\section*{Reading a film-force profile from overlay data}

A 3D NAND stack whose thickness $t$ varies with radius pulls on its wafer with the film force per unit length
\begin{equation}
F(r)=\sigma_f\,t(r)=F_0+F_2\left(\frac{r}{R}\right)^2 .
\end{equation}
Here $\sigma_f$ is the film stress, averaged over in-plane directions to an isotropic value and taken as uniform over the wafer. Tension is positive. The task is to infer $F_0$ and $F_2$ from displacement readings, and then the overlay error that a magnification correction leaves behind.

\subsection*{Premises and data}

The wafer is a model disc, linearly elastic and isotropic, with radius $R=150$ mm and thickness $h=0.775$ mm. Its Young's modulus $E=150$ GPa and Poisson ratio $\nu=0.25$ are assumed. Reference marks are printed before the stack is deposited and read afterwards. Both times a frictionless chuck holds the wafer flat. The edge is free, strains are small, and the stack's own stiffness is left out.

The readings below were made for this exercise and rounded as data are. Each gives the inward displacement $s=-u$ of the marks, where $u$ is the outward radial displacement, averaged over a full ring of radius $r$. A rigid translation averages to zero around a ring, and a small rotation has no radial component, so neither enters.

\begin{center}
\begin{tabular}{lcccccc}
$r$ (mm) & 25 & 50 & 75 & 100 & 125 & 145\\
$s$ (nm) & 66.7 & 133.0 & 201.4 & 270.3 & 342.4 & 401.0
\end{tabular}
\end{center}

The reading errors are independent, with zero mean and standard deviation $\delta=0.3$ nm, rounding included.

\subsection*{Step 1: from force to displacement}

\paragraph{Predict.} If $F_2$ were zero, how would $s$ depend on $r$? Decide before reading on.

\medskip
Since the wafer is flat in both states, its in-plane strain is uniform through the thickness. The total forces per unit length are
\begin{equation}
N_r=\frac{Eh}{1-\nu^2}\left(u'+\nu\frac{u}{r}\right)+F,\qquad
N_\theta=\frac{Eh}{1-\nu^2}\left(\frac{u}{r}+\nu u'\right)+F .
\end{equation}
A frictionless chuck exerts no in-plane force, so $N_r'+(N_r-N_\theta)/r=0$. Substitution gives
\begin{equation}
\frac{d}{dr}\left[\frac{1}{r}\frac{d(ru)}{dr}\right]=-\frac{1-\nu^2}{Eh}\,F'(r)
=-\frac{2(1-\nu^2)F_2}{Eh}\,\frac{r}{R^2}.
\end{equation}
Integrate twice and drop the term in $1/r$, which diverges at the centre. With $\rho=r/R$,
\begin{equation}
s=p\,\rho+q\,\rho^3,\qquad q=\frac{(1-\nu^2)F_2R}{4Eh}.
\end{equation}
The free edge, $N_r(R)=0$, fixes $p$:
\begin{equation}
\frac{Eh}{(1-\nu^2)R}\left[(1+\nu)p+(3+\nu)q\right]=F_0+F_2 ,
\end{equation}
\begin{equation}
p=\frac{(1-\nu)R}{Eh}\left[F_0+\frac{1-\nu}{4}F_2\right].
\end{equation}
So a uniform film force gives $s$ proportional to $r$, which is a pure magnification. The cubic term comes from $F_2$ alone.

\subsection*{Step 2: what magnification removal leaves}

\paragraph{Predict.} The correction subtracts the best multiple of $\rho$. Does it remove just $p\rho$, or part of the cubic term as well?

\medskip
Area weighting uses $2\rho\,d\rho$. The multiple $m\rho$ that best fits $q\rho^3$ satisfies
\begin{equation}
\int_0^1(q\rho^3-m\rho)\,\rho\;2\rho\,d\rho=0
\quad\Rightarrow\quad m=\frac{2q}{3}.
\end{equation}
Part of the cubic term therefore goes too. The outward residual is $e=-q(\rho^3-2\rho/3)$, and its mean square is
\begin{equation}
2q^2\int_0^1\left(\rho^3-\frac{2\rho}{3}\right)^2\rho\,d\rho
=2q^2\left(\frac18-\frac29+\frac19\right)=\frac{q^2}{36}.
\end{equation}
Hence
\begin{equation}
e_{\mathrm{rms}}=\frac{|q|}{6}=\frac{(1-\nu^2)|F_2|R}{24Eh},\qquad
|e(R)|=\frac{|q|}{3}=2\,e_{\mathrm{rms}} .
\end{equation}
$F_0$ leaves no residual.

\subsection*{Step 3: fit the readings}

Define $S_n=\sum_i\rho_i^n$, $T_n=\sum_i\rho_i^n s_i$ and $D=S_2S_6-S_4^2$. Minimising $\sum_i(s_i-p\rho_i-q\rho_i^3)^2$ gives
\begin{equation}
p=\frac{S_6T_1-S_4T_3}{D},\qquad q=\frac{S_2T_3-S_4T_1}{D}.
\end{equation}
The data yield $p=397.8$ nm and $q=18.4$ nm. The sum of squared misfits divided by $\delta^2$ is 4.7. Its expected value is 4, for six readings and two fitted parameters, and the result lies below twice that. Inverting Step 1,
\begin{equation}
F_2=\frac{4Eh\,q}{(1-\nu^2)R},\qquad
F_0=\frac{Eh}{(1-\nu)R}\,(p-\beta q),\qquad \beta=\frac{1-\nu}{1+\nu}.
\end{equation}

\subsection*{Step 4: carry the errors through}

\paragraph{Predict.} If noise pushes $q$ up, which way does $p$ tend to move?

\medskip
The estimates are linear in the readings, so their covariance matrix is $\delta^2$ times the inverse of the normal matrix:
\begin{equation}
\mathrm{var}\,p=\frac{\delta^2S_6}{D},\qquad
\mathrm{var}\,q=\frac{\delta^2S_2}{D},\qquad
\mathrm{cov}(p,q)=-\frac{\delta^2S_4}{D}.
\end{equation}
The covariance is negative, so $p$ tends to move down. In the difference $p-\beta q$ the two errors then reinforce each other:
\begin{equation}
\sigma_{F_0}=\frac{Eh\,\delta}{(1-\nu)R}\sqrt{\frac{S_6+2\beta S_4+\beta^2S_2}{D}},\qquad
\sigma_{F_2}=\frac{4Eh\,\delta}{(1-\nu^2)R}\sqrt{\frac{S_2}{D}} .
\end{equation}
For the model wafer,
\begin{equation}
F_0=399.7\pm0.9\ \mathrm{N/m},\qquad
F_2=60.7\pm2.3\ \mathrm{N/m}.
\end{equation}
The overlay residual follows directly from $q$, with standard error $\sigma_q/6$:
\begin{equation}
e_{\mathrm{rms}}=3.06\pm0.12\ \mathrm{nm},\qquad
|e(R)|=6.12\pm0.24\ \mathrm{nm}.
\end{equation}

\paragraph{Predict.} Suppose the assumed $E$ is wrong. Which of these results change?

\medskip
Both forces scale with $E$ and take on its relative error. The residual, read from $q$, contains neither $E$ nor $\nu$ and stays as it is.

The outward residual $e$ is plotted against $r$ for the fitted $q=18.4$ nm and $R=150$ mm, with the readings shown as $(p+2q/3)\rho-s$, using the fitted $p=397.8$ nm. It is positive over the inner part of the wafer, changes sign at $r=122$ mm and reaches its largest magnitude at the edge, where it points inward.

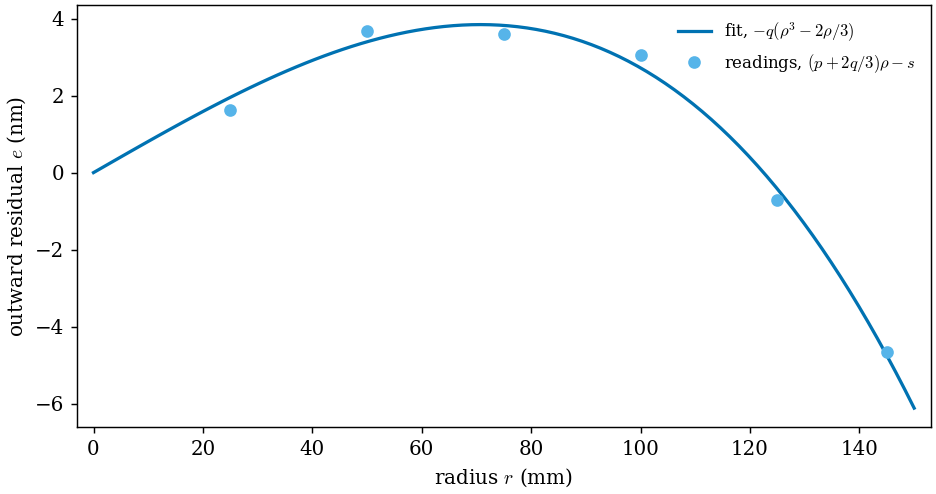

\paragraph{Predict.} Now suppose the metrology has a scale error that adds $g\rho$ to every reading. What shifts?

\medskip
The fit already contains a term in $\rho$, so $p$ becomes $p+g$ and $q$ is untouched. $F_2$ and the residual keep their values, while $F_0$ shifts by $Ehg/[(1-\nu)R]$. For $g=1.5$ nm the shift is 1.6 N/m, which exceeds the random error of $F_0$.

\subsection*{Step 5: from force to stack thickness}

Because $\sigma_f$ is uniform, the relative thickness change from centre to edge is
\begin{equation}
\tau=\frac{t(R)-t(0)}{t(0)}=\frac{F_2}{F_0}=\frac{4q}{(1+\nu)p-(1-\nu)q}.
\end{equation}
The factor $Eh$ has cancelled. To first order in the errors of $p$ and $q$, the covariance above gives
\begin{equation}
\sigma_\tau=\frac{4(1+\nu)\,\delta}{\left[(1+\nu)p-(1-\nu)q\right]^2}
\sqrt{\frac{p^2S_2+2pq\,S_4+q^2S_6}{D}} .
\end{equation}
The readings therefore imply a stack thicker at the edge than at the centre by $15.2\pm0.6$ \%.